**On "the still".** A well-mixed pot of constant mass receives sulfuric acid with copper mass fraction $w_F$. A fraction $b$ of the feed mass leaves as liquid bleed, the rest as product. Pot liquid has copper fraction $w_L$ and its vapour $Kw_L$. A mass fraction $e$ of the product is entrained pot liquid, the remainder condensed vapour, so

$$w_P=K_e w_L,\qquad K_e=K(1-e)+e .$$

Copper stays dissolved, and the walls neither release nor take it up. $K$ and $e$ are constant, with $0<K_e<1$.

**On "the numbers".** The feed carries 0.1 ppm copper by mass. The model still has assumed values $K=0$ (involatile copper), $e=0.001$ and, where there is a bleed, $b=0.05$. The results belong to this model.

**On "no bleed, no waste": a wrong attempt.** *The following argument is wrong.*

> Set $b=0$, so that all the acid becomes product. The pot is filled with feed and replenished with feed, hence $w_L=w_F$. At steady state $w_P/w_F=K_e$, and the product holds 1.00 × 10⁻⁴ ppm copper indefinitely.

**On the symptom.** Count copper per unit of feed copper: 1 enters and $K_e$ leaves. The share $1-K_e$, here 99.9 %, stays in the pot. Its copper content is rising, so the state is not steady.

**On the faulty line.** It is $w_L=w_F$. This holds at the start, when the pot is filled with feed. Replenishing with feed does not preserve it, because the departing product carries less copper than the feed brings.

**On the mended derivation.** At steady state copper in equals copper out, per unit mass of feed:

$$w_F=b\,w_L+(1-b)K_e w_L .$$

Solve for $w_L$ and multiply by $K_e$:

$$\boxed{\frac{w_P}{w_F}=\frac{K_e}{b+(1-b)K_e}}$$

The purification is then

$$1-\frac{w_P}{w_F}=\frac{b\,(1-K_e)}{b+(1-b)K_e},$$

which vanishes at $b=0$. Without bleed, the product is the sole exit for copper, so it must carry the feed's copper fraction.

**On "lasting".** Let $\theta$ be the feed mass supplied divided by the pot mass, and $r=w_P/w_F$. For $b=0$ the pot balance $dw_L/d\theta=w_F-K_e w_L$ becomes

$$\frac{dr}{d\theta}=K_e(1-r),\qquad r(0)=K_e,$$

$$r=1-(1-K_e)\exp(-K_e\theta).$$

The wrong attempt's value is the starting value. For $K_e<1/2$ it has doubled at

$$\theta_2=\frac{1}{K_e}\ln\frac{1-K_e}{1-2K_e},$$

here 1.00 pot fillings. The approach to $r=1$ has the constant $1/K_e$, here 1000 fillings.

**On the size of the error.** At steady state without bleed:

| | wrong | mended |
|---|---|---|
| copper in pot, ppm | 0.1 | 100 |
| copper in product, ppm | 1.00 × 10⁻⁴ | 0.100 |

The wrong attempt understates the product's copper by the factor $1/K_e=1000$. With the assumed bleed restored, the product holds 0.00196 ppm at steady state.

**On "about $e/b$".** For $K=0$ the boxed ratio is $e/[b+(1-b)e]$, which tends to $e/b$ when $e\ll b$. The short form exceeds the full one by the relative amount $(1-b)e/b$, here 1.90 %. It requires $b>0$ and cannot be carried to zero bleed.

The ratio $w_P/w_F$ at steady state is plotted against the bleed fraction $b$, in full and in the short form, with $K=0$ and $e=0.001$ held fixed. As the bleed is reduced, the full ratio levels off at 1, while $e/b$ passes 1 at $b=e$ and keeps rising. The value $K_e$, which the wrong attempt claimed for $b=0$, is reached only at the opposite end, $b=1$.

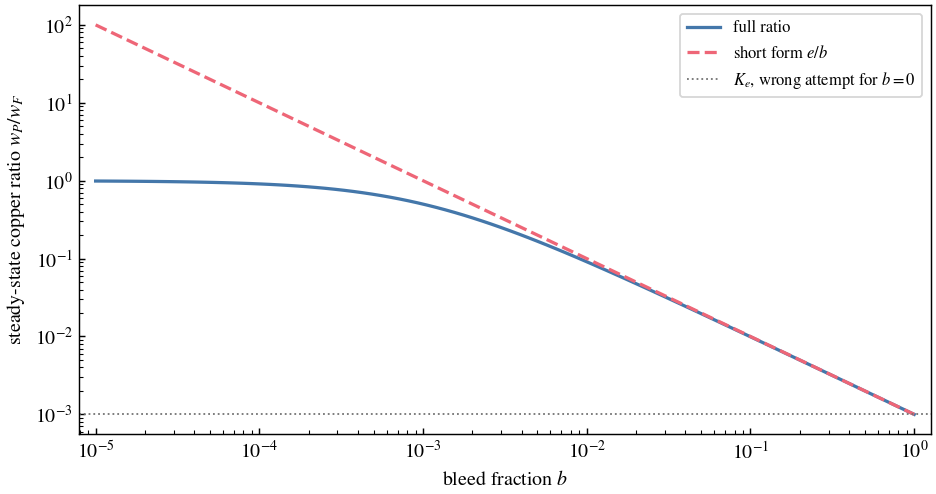

